# Stability of matter from Thomas–Fermi theory

A system of $N$ electrons and $M$ nuclei is *stable of the second kind* if its energy is at least $-c\,(N+M)$, with a constant $c$ independent of $N$, $M$ and the nuclear positions. We derive such a bound by comparing the quantum energy with a Thomas–Fermi functional of the electron density. At each **Predict**, write down your answer before reading on.

## Premises

We use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so energies are in hartrees and lengths in Bohr radii. Integrals without limits run over all space.

**P1. Hamiltonian.** Nonrelativistic electrons move among fixed point nuclei with charges $Z_k>0$ at distinct positions $R_k$, with no other fields:

$$H=-\frac12\sum_{i=1}^N\nabla_i^2-\sum_{i=1}^N v(x_i)+\sum_{i<j}\frac1{|x_i-x_j|}+U,$$

$$v(x)=\sum_{k=1}^M\frac{Z_k}{|x-R_k|},\qquad U=\sum_{k<l}\frac{Z_kZ_l}{|R_k-R_l|}.$$

**P2. States.** The wave function $\psi$ is normalised, has finite kinetic energy, and is antisymmetric in the positions and spins of the electrons, each of which has two spin states $s$. Antisymmetry implies the Pauli condition: the orthonormal eigenfunctions $u_j(x,s)$ of the one-particle density matrix have occupations $0\le n_j\le1$. The density is

$$\rho(x)=\sum_{j,s}n_j|u_j(x,s)|^2,\qquad\int\rho=N.$$

With $T$ the mean kinetic energy and $W$ the mean electron repulsion, the energy of the state is

$$E=\langle\psi|H|\psi\rangle=T-\int v\rho+W+U.\tag{1}$$

**P3. Teller's no-binding theorem.** For $\gamma>0$ define the Thomas–Fermi functional

$$F_\gamma[\rho]=\gamma\int\rho^{5/3}-\int v\rho+D(\rho,\rho),\qquad D(f,g)=\frac12\iint\frac{f(x)\,g(y)}{|x-y|}\,d^3x\,d^3y,$$

where $D(\rho,\rho)$ is the *direct term*. Admit every $\rho\ge0$ for which $\int\rho$ and $\int\rho^{5/3}$ are finite, whatever its total charge. Let $A_\gamma(Z)$ be the infimum of $F_\gamma$ for a single nucleus of charge $Z$. Teller's theorem, which we take as given, states that for any positive charges at distinct positions and every admitted density,

$$F_\gamma[\rho]+U\ge\sum_kA_\gamma(Z_k).\tag{2}$$

Thus a Thomas–Fermi molecule lies no lower in energy than its separated atoms.

## Step 1. The Lieb–Thirring inequality

To use (2), we must bound $T$ and $W$ by expressions in $\rho$.

> **Predict.** Compressing a state by a factor $\ell$ in every direction multiplies $T$ by $\ell^2$. For which power $q$ does $\int\rho^q$ scale in the same way?

The density becomes $\ell^3\rho(\ell x)$, so the integral gains the factor $\ell^{3q-3}$, and $q=5/3$. We therefore seek a bound $T\ge K\int\rho^{5/3}$.

For an energy $\eta>0$, split each orbital as $u_j=u_j^<+u_j^>$, where the two parts contain the momenta with $p^2/2\le\eta$ and $p^2/2>\eta$. Let $\rho_<$ and $\rho_>$ be the densities built from these parts with the same $n_j$. A momentum $p$ belongs to the upper part for an interval of $\eta$ of length $p^2/2$, so Plancherel's theorem gives

$$T=\int d^3x\int_0^\infty d\eta\;\rho_>(x).\tag{3}$$

> **Predict.** How large can the low-momentum density $\rho_<$ be at one point?

The value $u_j^<(x,s)$ is the scalar product of $u_j$ with a function that is the same for every $j$, made of the plane waves of spin $s$ in the ball $|p|\le\sqrt{2\eta}$. The squared norm of that function is the volume of the ball divided by $(2\pi)^3$. Bessel's inequality, the condition $n_j\le1$ and the sum over two spin states give

$$\rho_<(x)\le\frac{2}{(2\pi)^3}\,\frac{4\pi}{3}(2\eta)^{3/2}=\frac{(2\eta)^{3/2}}{3\pi^2}.$$

Where $\rho>0$, define $\eta_F(x)=\tfrac12(3\pi^2\rho)^{2/3}$, so that this bound reads $\rho_<\le\rho\,(\eta/\eta_F)^{3/2}$. The triangle inequality for the weighted sum over $j$ and $s$ gives $\sqrt{\rho_>}\ge\sqrt\rho-\sqrt{\rho_<}$. Hence, for $\eta<\eta_F$,

$$\rho_>\ge\rho\left[1-(\eta/\eta_F)^{3/4}\right]^2.$$

Insert this in (3), drop the nonnegative contribution from $\eta>\eta_F$, and put $t=\eta/\eta_F$. Since

$$\int_0^1\left(1-t^{3/4}\right)^2dt=1-\frac87+\frac25=\frac9{35},$$

we obtain $T\ge\frac9{35}\int\rho\,\eta_F$, which is the Lieb–Thirring inequality

$$T\ge K\int\rho^{5/3},\qquad K=\frac9{70}\,(3\pi^2)^{2/3}.\tag{4}$$

Because $T$ is finite, (4) also shows that the density of $\psi$ is admitted in P3.

## Step 2. A lower bound for the Thomas–Fermi atom

> **Predict.** How does $A_\gamma(Z)$ depend on $Z$ and $\gamma$?

Substitute $\rho(x)=Z\ell^3\tilde\rho(\ell x)$. The first term of $F_\gamma$ carries the factor $\gamma Z^{5/3}\ell^2$, and both Coulomb terms carry $Z^2\ell$. For $\ell=Z^{1/3}/\gamma$ both factors equal $Z^{7/3}/\gamma$, so $A_\gamma(Z)$ is proportional to $Z^{7/3}/\gamma$.

To bound the coefficient, note that the Coulomb kernel has the positive Fourier transform $4\pi/p^2$. Therefore $D(\rho-\sigma,\rho-\sigma)\ge0$ for any charge cloud $\sigma$ of finite Coulomb energy, that is,

$$D(\rho,\rho)\ge2D(\rho,\sigma)-D(\sigma,\sigma).$$

Choose $\sigma=Z\mu^2e^{-\mu r}/(4\pi r)$, with $r$ the distance from the nucleus and $\mu>0$. By Poisson's equation its potential is $Z(1-e^{-\mu r})/r$, so

$$D(\sigma,\sigma)=\frac{Z^2\mu^2}{2}\int_0^\infty e^{-\mu r}\left(1-e^{-\mu r}\right)dr=\frac{Z^2\mu}{4}.$$

The term $2D(\rho,\sigma)$ is the integral of $\rho$ times this potential. It combines with the nuclear attraction into the screened potential $\phi=Ze^{-\mu r}/r$:

$$F_\gamma[\rho]\ge\int\left(\gamma\rho^{5/3}-\phi\rho\right)-\frac{Z^2\mu}{4}.$$

> **Predict.** The right side no longer couples different points. Which density minimises it?

The integrand is convex in $\rho$, and its derivative vanishes at $\rho=(3\phi/5\gamma)^{3/2}$. Its value there is $-\frac25(3/5\gamma)^{3/2}\phi^{5/2}$. With

$$\int\phi^{5/2}=4\pi Z^{5/2}\int_0^\infty r^{-1/2}e^{-5\mu r/2}\,dr=4\pi Z^{5/2}\sqrt{\frac{2\pi}{5\mu}}$$

and the abbreviation $b=6\pi/(25\gamma)$, we find

$$A_\gamma(Z)\ge-4b^{3/2}Z^{5/2}\mu^{-1/2}-\frac{Z^2\mu}{4}.$$

The right side is largest where its derivative vanishes, at $\mu=4bZ^{1/3}$. There it equals $-2bZ^{7/3}-bZ^{7/3}=-3bZ^{7/3}$. Teller's theorem (2) now gives

$$F_\gamma[\rho]+U\ge-\frac{aS}{\gamma},\qquad a=\frac{18\pi}{25},\qquad S=\sum_kZ_k^{7/3}.\tag{5}$$

## Step 3. Electron repulsion and the direct term

> **Predict.** Inequality (5) holds for any positive point charges at any distinct positions. How can it bound the repulsion between electrons?

Let the electrons play the part of the nuclei. In (5), take $N$ positive unit charges at $x_1,\dots,x_N$, so that $S$ becomes $N$. Take $\gamma=\lambda$, a positive number to be chosen later, and let $\rho$ be the density of $\psi$. Rearranging gives

$$\sum_{i<j}\frac1{|x_i-x_j|}\ge\sum_i\int\frac{\rho(y)}{|x_i-y|}\,d^3y-D(\rho,\rho)-\lambda\int\rho^{5/3}-\frac{aN}{\lambda}.$$

Average over the electron coordinates with the weight $|\psi|^2$. Configurations with coinciding positions have measure zero and do not contribute. The left side becomes $W$, the first term on the right becomes $2D(\rho,\rho)$, and the other terms are constants. Therefore

$$W\ge D(\rho,\rho)-\lambda\int\rho^{5/3}-\frac{aN}{\lambda}.\tag{6}$$

The repulsion is thus at least the direct term minus two corrections. One has the form of the kinetic bound (4), and the other is linear in $N$.

## Step 4. Assembling the bound

> **Predict.** Insert (4) and (6) in (1). Which functional appears, and what condition must $\lambda$ meet?

The terms in $\int\rho^{5/3}$ combine to give

$$E\ge F_{K-\lambda}[\rho]+U-\frac{aN}{\lambda}.$$

For $0<\lambda<K$ we may apply (5) again, now with the actual nuclei and $\gamma=K-\lambda$:

$$E\ge-a\left(\frac{S}{K-\lambda}+\frac N\lambda\right).\tag{7}$$

Both the wave function and the nuclear positions have dropped out.

> **Predict.** Which $\lambda$ makes (7) strongest?

Putting the fractions over a common denominator verifies the identity

$$\frac{S}{K-\lambda}+\frac N\lambda=\frac{(\sqrt N+\sqrt S)^2}{K}+\frac{\left[(K-\lambda)\sqrt N-\lambda\sqrt S\right]^2}{K\lambda(K-\lambda)}.$$

The last term is nonnegative and vanishes at $\lambda=K\sqrt N/(\sqrt N+\sqrt S)$, which lies in the allowed interval. With this choice,

$$\boxed{E\ge-B,\qquad B=CN\left[1+\left(\frac1N\sum_kZ_k^{7/3}\right)^{1/2}\right]^2}\tag{8}$$

where

$$C=\frac aK=\frac{28\pi}{5\,(3\pi^2)^{2/3}}.$$

Under P1 and P2, (8) holds for every state and all nuclear positions, whether or not the system is neutral.

Finally, $(\sqrt N+\sqrt S)^2\le2(N+S)$, because the difference is $(\sqrt N-\sqrt S)^2$. If no nuclear charge exceeds a fixed $Z_{\max}$, then

$$E\ge-2C\left(N+Z_{\max}^{7/3}M\right).$$

This is stability of the second kind, with $c=2C\max(1,Z_{\max}^{7/3})$.

> **Predict.** Where did antisymmetry enter, and what does the argument give without it?

It entered through $n_j\le1$ in Step 1. Without it we still have $n_j\le N$, which multiplies the bound on $\rho_<$ by $N$. Then $K$ becomes $KN^{-2/3}$ and $B$ becomes $BN^{2/3}$, which grows as $N^{5/3}$ at fixed $S/N$.

## Step 5. A minimum volume

> **Predict.** Can a state with $E\le0$ be confined to an arbitrarily small volume?

Repeat Step 4 with half the kinetic energy. This replaces $K$ by $K/2$ and doubles $C$, so $E-T/2\ge-2B$. For $E\le0$ it follows that $T\le4B$.

If $\rho$ vanishes outside a region of volume $\Omega$, Hölder's inequality gives $N\le\Omega^{2/5}\left(\int\rho^{5/3}\right)^{3/5}$. Together with (4), this yields $KN^{5/3}\Omega^{-2/3}\le T\le4B$, or

$$\Omega\ge N\left(\frac{KN}{4B}\right)^{3/2}.\tag{9}$$

At fixed $S/N$, the ratio $B/N$ is constant, so this minimum volume is proportional to $N$.

## Numerical illustration: lithium metal

Describe a neutral piece of lithium metal by P1 and P2, with $M$ = 1.0 × 10²² nuclei of charge $Z$ = 3 and $N=ZM$ electrons, core electrons included.

> **Predict.** Does the bound per atom depend on the size of the piece or on its lattice?

It depends on neither. Here $S/N=Z^{4/3}$, so (8) becomes

$$\frac EM\ge-CZ\left(1+Z^{2/3}\right)^2.$$

The constants and the two terms of (7) take these values in atomic units:

| Quantity | Value |
|---|---|
| Kinetic constant $K$ | 1.231 |
| Atomic constant $a$ | 2.262 |
| $C=a/K$ | 1.838 |
| Best $\lambda=K/(1+Z^{2/3})$ | 0.3995 |
| Thomas–Fermi term per atom, $aZ^{7/3}/(K-\lambda)$ | 35.33 |
| Repulsion correction per atom, $aZ/\lambda$ | 16.99 |
| Their sum, $B/M$ | 52.32 |

The zero of energy in P1 is the state with all electrons and nuclei at rest and infinitely far apart. Relative to it, the energy is at least −1420 eV per atom, or −2.28 × 10⁶ J for the whole piece, however the nuclei are arranged. By (9), any state of the piece with $E\le0$ occupies at least 0.00104 Å³ per atom, or 1.04 × 10⁻⁵ cm³ in all. Doubling the number of atoms doubles both the energy bound and the minimum volume.

The choice of $\lambda$ in Step 4 is a compromise, as the plot of the two terms of (7) per atom shows for $Z$ = 3: raising $\lambda$ lowers the repulsion correction $aZ/\lambda$ but raises the Thomas–Fermi term $aZ^{7/3}/(K-\lambda)$. Their sum is an upper bound on $-E/M$ for every $0<\lambda<K$. Its minimum, $B/M$ = 52.32 hartrees at $\lambda$ = 0.3995, is the strongest of these bounds.

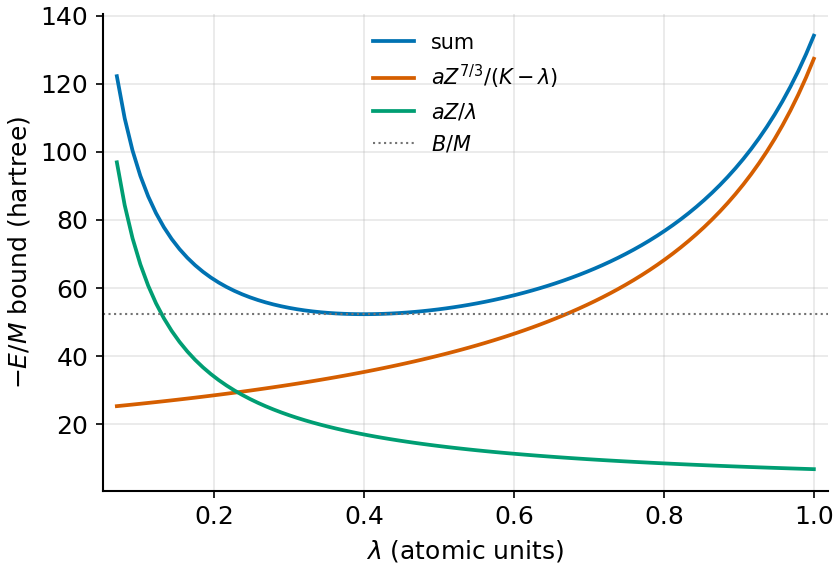

